# Charge and formation constant of oxygen vacancies from a reduction isotherm

## Problem

Strongly reduced SrTiO₃ is equilibrated with oxygen at 1300 K. Write $p=p_{\mathrm{O_2}}/p^\circ$ with $p^\circ=1$ bar. The following $N=5$ electron densities $n$ are made up for this exercise.

| $\log_{10}p$ | $n$ (cm⁻³) |
|---|---|
| −18 | 1.34 × 10¹⁹ |
| −17 | 8.75 × 10¹⁸ |
| −16 | 6.19 × 10¹⁸ |
| −15 | 4.09 × 10¹⁸ |
| −14 | 2.80 × 10¹⁸ |

Each $\ln n$ has a random error $\varepsilon_i$ of standard deviation $\sigma=$ 0.02. Calibration adds a common offset $b$ to all $\ln n$ and a common offset $d$ to all $\ln p$, with standard deviations $\sigma_b=$ 0.05 and $\sigma_d=$ 0.2. All errors are independent and have zero mean. The temperature is taken as error-free.

Assume that oxygen is an ideal gas, that the electrons are free and non-degenerate, and that the vacancies are dilute, non-interacting and all of one charge $+qe$, with $q\in\{1,2\}$. In (a) to (c), no other charged species is present.

(a) Derive $n(p)$.

(b) Infer $q$ and its error.

(c) Infer the reduction constant and its error, and find the largest vacancy fraction.

(d) Test the data for a fixed background of ionised acceptors.

## Solution

### (a) Pressure law

The reduction reaction is

$$\mathrm{O_O^\times}\rightleftharpoons \mathrm{V_O^{q\bullet}}+q\,e'+\tfrac12\mathrm{O_2}.$$

Under the premises, the chemical potentials of vacancies, electrons and oxygen are constants plus $k_BT\ln([V_O]/N_O)$, $k_BT\ln(n/N_c)$ and $k_BT\ln p$. Here $N_O$ is the oxygen site density and $N_c$ the effective density of states of the conduction band. Setting the reaction free energy to zero, with $\Delta G^\circ$ collecting the constants, gives

$$[V_O]\,n^q p^{1/2}=N_ON_c^q\,e^{-\Delta G^\circ/k_BT}\equiv K_q .$$

Neutrality requires $n=q[V_O]$. Hence $n^{q+1}=qK_q\,p^{-1/2}$, and

$$n=(qK_q)^{1/(q+1)}p^{-m},\qquad m=\frac{1}{2(q+1)} .$$

Singly ionised vacancies give $m=1/4$. Doubly ionised vacancies, with $\kappa\equiv K_2$, give

$$\boxed{n=(2\kappa)^{1/3}p^{-1/6}} .$$

### (b) Vacancy charge

Inside logarithms, take densities in cm⁻³ and $\kappa$ in cm⁻⁹. Define $x_i=\ln p_i$, $y_i=\ln n_i$, $u_i=x_i-\bar x$ and $S=\sum u_i^2$, where a bar denotes the mean over the readings. Minimising $\sum(y_i-\bar y+mu_i)^2$ gives

$$m=-\frac1S\sum_i u_iy_i .$$

The offset $d$ leaves each $u_i$ unchanged, and $b$ drops out because $\sum u_i=0$. The error is therefore $\delta m=-\sum u_i\varepsilon_i/S$, with standard deviation $\sigma_m=\sigma/\sqrt S$. The data give $S=$ 53.0 and $m=$ 0.1690 ± 0.0027.

Inverting the relation in (a) and propagating the error to first order,

$$q=\frac1{2m}-1,\qquad \sigma_q=\left|\frac{dq}{dm}\right|\sigma_m=\frac{\sigma_m}{2m^2}.$$

Thus $q=$ 1.96 ± 0.05. The fitted exponent lies 0.86 standard deviations from $1/6$ and 29 from $1/4$. **The data select $q=2$.**

Compared with the two pressure laws on logarithmic scales, the five readings at 1300 K follow the line of slope $-1/6$ for $q=2$. The line of slope $-1/4$ for $q=1$ is too steep, passing above the data at low pressure and below them at high pressure. Each line is the best fit at its fixed slope and so runs through the mean of the logarithmic readings.

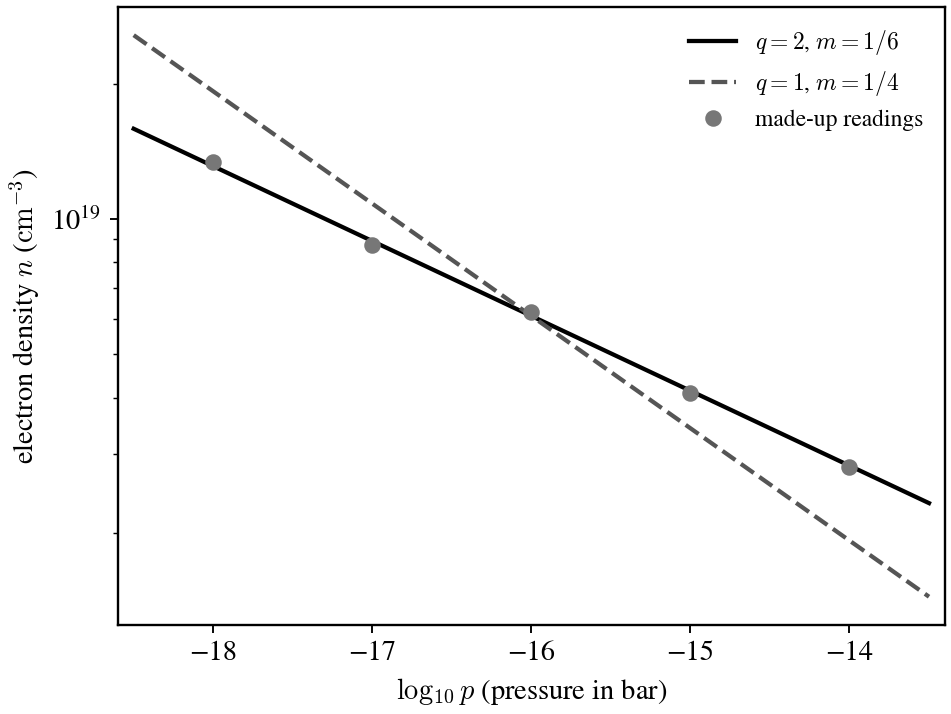

### (c) Reduction constant

Fix $m=1/6$. Each $z_i=y_i+x_i/6$ then estimates $\tfrac13\ln(2\kappa)$, and the least-squares estimate is their mean:

$$\ln(2\kappa)=3\bar z=3\bar y+\tfrac12\bar x,\qquad \kappa=\tfrac12 n_g^3\,p_g^{1/2}.$$

The geometric means are $n_g=$ 6.08 × 10¹⁸ cm⁻³ and $p_g=$ 1.0 × 10⁻¹⁶, so $\kappa=$ 1.1 × 10⁴⁸ cm⁻⁹. The residuals give $\chi^2=\sum(z_i-\bar z)^2/\sigma^2=$ 3.6, against an expectation of $N-1=4$.

The errors enter as

$$\delta\ln\kappa=\frac3N\sum_i\varepsilon_i+3b+\frac d2 .$$

Their independence gives

$$\sigma_{\ln\kappa}^2=\frac{9\sigma^2}{N}+9\sigma_b^2+\frac{\sigma_d^2}{4}.$$

The square roots of the three terms are 0.027, 0.15 and 0.10. Together they give $\sigma_{\ln\kappa}=$ 0.18, an uncertainty factor of 1.20 in $\kappa$. The density calibration contributes most, and further readings do not reduce its term.

The cubic cell holds three oxygen sites, so $N_O=3/a^3$. Take the room-temperature lattice constant $a=$ 3.905 Å (compiled value, Zhang 2017) without thermal expansion. At the lowest pressure the vacancy fraction is $n/(2N_O)=$ 1.3 × 10⁻⁴, consistent with the premise of dilute vacancies.

### (d) Acceptor background

Keep $q=2$ and add acceptors of pressure-independent charge density $-eA$. Neutrality becomes $n+A=2[V_O]$, so

$$n^2(n+A)=2\kappa p^{-1/2}\equiv n_0^3 .$$

Taking logarithms gives $3\ln n+\ln(1+A/n)=3\ln n_0$. To first order in $A/n_0$,

$$\ln n=\ln n_0-\frac{A}{3n_0}.$$

To the same order, $n_0$ in the last term may be replaced by $n_g/w_i$, with $w_i=e^{u_i/6}$. With $\eta=A/n_g$ the model is again a straight line:

$$z_i=\tfrac13\ln(2\kappa)-\tfrac13\eta\,w_i .$$

Put $S_w=\sum(w_i-\bar w)^2$. The argument of (b) then yields

$$\eta=-\frac{3}{S_w}\sum_i(w_i-\bar w)z_i,\qquad \sigma_\eta=\frac{3\sigma}{\sqrt{S_w}},$$

and both calibration offsets cancel from $\eta$. The result is $\eta=$ 0.035 ± 0.044. On the density scale of the table, $A=$ 2.1 × 10¹⁷ cm⁻³ with a standard deviation of 2.7 × 10¹⁷ cm⁻³. At the fitted value, the expansion parameter $\eta w_i$ is at most 0.074.

The intercept now gives $\ln(2\kappa)=3\bar z+\eta\bar w$, which raises $\ln\kappa$ by 0.040. Since $\sum(w_i-\bar w)=0$, the estimates $\bar z$ and $\eta$ are uncorrelated. The random contribution to $\sigma_{\ln\kappa}$ therefore becomes

$$3\sigma\sqrt{\frac1N+\frac{\bar w^2}{S_w}},$$

which equals 0.058, and the total becomes 0.19.

The acceptor density is within one standard deviation of zero, and admitting it moves $\ln\kappa$ by less than its error. **Within the model and over the given pressure range, the data are consistent with $n=2[V_O]$ and $n=(2\kappa)^{1/3}p^{-1/6}$**, where the fit of (c) gives $(2\kappa)^{1/3}=$ 1.3 × 10¹⁶ cm⁻³.